\section*{Piezoelectric conversions: which constant belongs to which step}

\subsection*{Conventions and starting relations}

Stress $T_j$ and strain $S_j$ are Voigt columns ($j=1,\dots,6$, engineering shear strains). Field $E_i$ and displacement $D_i$ are columns with $i=1,2,3$. Strain and displacement are counted from the state with $T=0$, $E=0$. A superscript names the quantity held fixed, and $t$ is the transpose. SI units are used.

Premises: constant temperature, reversible linear response, small strain, and positive definite $c^E=(s^E)^{-1}$ and $\varepsilon^S$. The free energy density obeys $dF=T_j\,dS_j+E_i\,dD_i$. With $G=F-T_jS_j-E_iD_i$,
\begin{equation}
dG=-S_j\,dT_j-D_i\,dE_i .
\end{equation}
Since $dG$ is an exact differential, its mixed second derivatives agree:
\begin{equation}
d_{ij}=\left(\frac{\partial D_i}{\partial T_j}\right)_E=\left(\frac{\partial S_j}{\partial E_i}\right)_T .
\end{equation}
The direct and converse coefficients are therefore equal. Linear response reads
\begin{equation}
S=s^E T+d^tE,\qquad D=d\,T+\varepsilon^T E . \label{eq:d}
\end{equation}
Solving the first relation for $T$ and inserting it into the second gives
\begin{equation}
T=c^E S-e^tE,\qquad D=e\,S+\varepsilon^S E, \label{eq:e}
\end{equation}
\begin{equation}
e=d\,c^E,\qquad \varepsilon^T-\varepsilon^S=d\,c^E d^t . \label{eq:eps}
\end{equation}

\subsection*{Problem}

A wurtzite AlN plate has thickness $t_0=$ 500 nm and faces normal to $c$ (axis 3). It is stretched uniformly by $S_3=$ 0.01 \% along $c$, with all other strains zero. Its electrodes are shorted in the unstressed state and then isolated before the stretching, so their charge stays fixed and $D_3=0$; also $E_1=E_2=0$. Find $h_{33}=-(\partial E_3/\partial S_3)_D$ and the voltage $V=-E_3t_0$ (upper minus lower face), to first order in strain.

In this crystal class the normal strains and $E_3$ separate from the shears and from $E_1,E_2$. Below, $d=(d_{31},d_{31},d_{33})$, $c^E$ is the $3\times3$ block of normal components, and $\varepsilon$ means $\varepsilon_{33}$.

Data:
\begin{itemize}
\item Compiled elastic constants (Oses 2018): $C_{11}=$ 410.5, $C_{12}=$ 148.5, $C_{13}=$ 98.9, $C_{33}=$ 388.5 GPa. The model assigns them to $c^E$.
\item Compiled static dielectric constant along $c$ (Feneberg 2013): 9.21. The model assigns it to $\varepsilon^S/\varepsilon_0$.
\item Assumed piezoelectric coefficients: $d_{31}=$ −2 pm/V and $d_{33}=$ 5 pm/V.
\end{itemize}
The results below belong to this model. Equation \eqref{eq:eps} gives
\begin{equation}
e_{31}=d_{31}(c^E_{11}+c^E_{12})+d_{33}c^E_{13},\qquad
e_{33}=2d_{31}c^E_{13}+d_{33}c^E_{33},
\end{equation}
\begin{equation}
\varepsilon^T=\varepsilon^S+2d_{31}e_{31}+d_{33}e_{33}.
\end{equation}
Values: $e_{31}=$ −0.624 C/m$^2$, $e_{33}=$ 1.55 C/m$^2$, $\varepsilon^T/\varepsilon_0=$ 10.4.

\subsection*{Attempt (WRONG: it contains a deliberate slip)}

\textbf{Step 1.} Set $D=0$ in the second relation of \eqref{eq:d}:
\begin{equation}
E=-g\,T,\qquad g=\beta^T d,\qquad \beta^T=(\varepsilon^T)^{-1}.
\end{equation}
This gives $g_{31}=$ −0.0218 m$^2$/C and $g_{33}=$ 0.0545 m$^2$/C.

\textbf{Step 2.} Replace stress by strain through Hooke's law:
\begin{equation}
T=c^E S \quad\Rightarrow\quad h'=g\,c^E . \label{eq:bad}
\end{equation}

\textbf{Step 3.} Take the third component:
\begin{equation}
h'_{33}=2g_{31}c^E_{13}+g_{33}c^E_{33}.
\end{equation}
Wrong answer: $h'_{33}=$ 16.9 V/nm and $V'=h'_{33}S_3t_0=$ 0.843 V.

\subsection*{Symptom}

Put the attempt's field $E'_3=-h'_{33}S_3$ back into the second relation of \eqref{eq:e}:
\begin{equation}
D'_3=e_{33}S_3-\varepsilon^S h'_{33}S_3 .
\end{equation}
The result is 1.72 × 10⁻⁵ C/m$^2$, whereas the electrodes demand zero.

A second route through $\beta^T e$ does not reveal the slip, because
\begin{equation}
g\,c^E=\beta^T d\,c^E=\beta^T e .
\end{equation}
Using $c^E$ where $c^D$ belongs and using $\varepsilon^T$ where $\varepsilon^S$ belongs give the same wrong $h'$. Their agreement confirms nothing.

\subsection*{Faulty line}

The fault is \eqref{eq:bad}. Step 1 holds $D$ fixed, while $c^E$ relates stress to strain at fixed $E$. By \eqref{eq:e} the stress also contains $-e^tE$, and here $E\neq0$. The stiffness needed is $c^D$.

\subsection*{Mended derivation}

Let $\beta^S=(\varepsilon^S)^{-1}$. Solve the second relation of \eqref{eq:e} for $E$ and insert it into the first:
\begin{equation}
E=-h\,S+\beta^S D,\qquad T=c^D S-h^tD, \label{eq:h}
\end{equation}
\begin{equation}
h=\beta^S e,\qquad c^D-c^E=e^t\beta^S e .
\end{equation}
Treat \eqref{eq:d} in the same way:
\begin{equation}
E=-g\,T+\beta^T D,\qquad S=s^D T+g^tD, \label{eq:g}
\end{equation}
\begin{equation}
g=\beta^T d,\qquad s^E-s^D=d^t\beta^T d .
\end{equation}
At $D=0$, \eqref{eq:h} gives $E=-hS$ and $T=c^DS$, while \eqref{eq:g} gives $E=-gT$. Hence
\begin{equation}
h=g\,c^D .
\end{equation}
Direct algebra confirms it. With $d\,e^t=d\,c^Ed^t=\varepsilon^T-\varepsilon^S$,
\begin{equation}
g\,c^D=\beta^T\left(e+d\,e^t\beta^S e\right)
=\beta^T\left[\varepsilon^S+(\varepsilon^T-\varepsilon^S)\right]\beta^S e=\beta^S e .
\end{equation}

The superscripts follow from the chain rule. The four linear pairs give
\begin{equation}
e_{ij}=\left(\frac{\partial D_i}{\partial S_j}\right)_E=-\left(\frac{\partial T_j}{\partial E_i}\right)_S,
\end{equation}
\begin{equation}
g_{ij}=-\left(\frac{\partial E_i}{\partial T_j}\right)_D=\left(\frac{\partial S_j}{\partial D_i}\right)_T,
\end{equation}
\begin{equation}
h_{ij}=-\left(\frac{\partial E_i}{\partial S_j}\right)_D=-\left(\frac{\partial T_j}{\partial D_i}\right)_S .
\end{equation}
Each conversion keeps the variable that both coefficients hold fixed:
\begin{itemize}
\item $d\to e$: fixed $E$, so $c^E$.
\item $g\to h$: fixed $D$, so $c^D$.
\item $d\to g$: fixed $T$, so $\beta^T$.
\item $e\to h$: fixed $S$, so $\beta^S$.
\end{itemize}

For the plate,
\begin{equation}
h_{33}=\frac{e_{33}}{\varepsilon^S},\qquad V=h_{33}S_3t_0 .
\end{equation}
Correct answer: $h_{33}=$ 19.0 V/nm and $V=$ 0.948 V. The residual displacement $e_{33}S_3-\varepsilon^Sh_{33}S_3$ now vanishes.

\subsection*{Size of the error}

In the $c$-axis block the permittivities are scalars, so $h'=\beta^Te$ and $h=\beta^Se$ give
\begin{equation}
\frac{h'_{33}}{h_{33}}=\frac{\varepsilon^S}{\varepsilon^T}=1-\kappa^2,\qquad
\kappa^2=\frac{d\,c^E d^t}{\varepsilon^T}.
\end{equation}
Positive definite $c^E$ and positive $\varepsilon^S$ give $0<\kappa^2<1$ for $d\neq0$, so the slip lowers the magnitude of $h_{33}$. For the model plate $\kappa^2=$ 11.1 \%, and the voltage is too low by 0.106 V.

Step 2, which uses $c^E$ where $c^D$ belongs, is illustrated by plotting the correct voltage $V$ and the wrong voltage $V'$ against $d_{33}$, with $d_{31}=$ −2 pm/V, $S_3=$ 0.01 \%, $t_0=$ 500 nm, $c^E$ and $\varepsilon^S$ held fixed. The correct voltage rises linearly, while the wrong one falls further and further below it as $d_{33}$ grows.

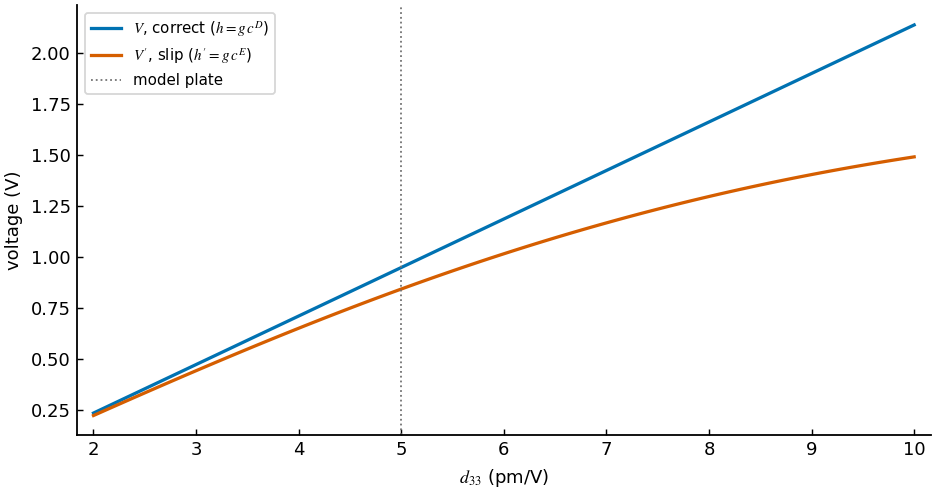

The error carries over to the stiffness if $h'$ replaces $h$ in
\begin{equation}
c^D_{33}-c^E_{33}=e_{33}h_{33}.
\end{equation}
The increment falls from 29.3 GPa to 26.1 GPa, the same fractional loss $\kappa^2$. The correct stiffness is $c^D_{33}=$ 418 GPa.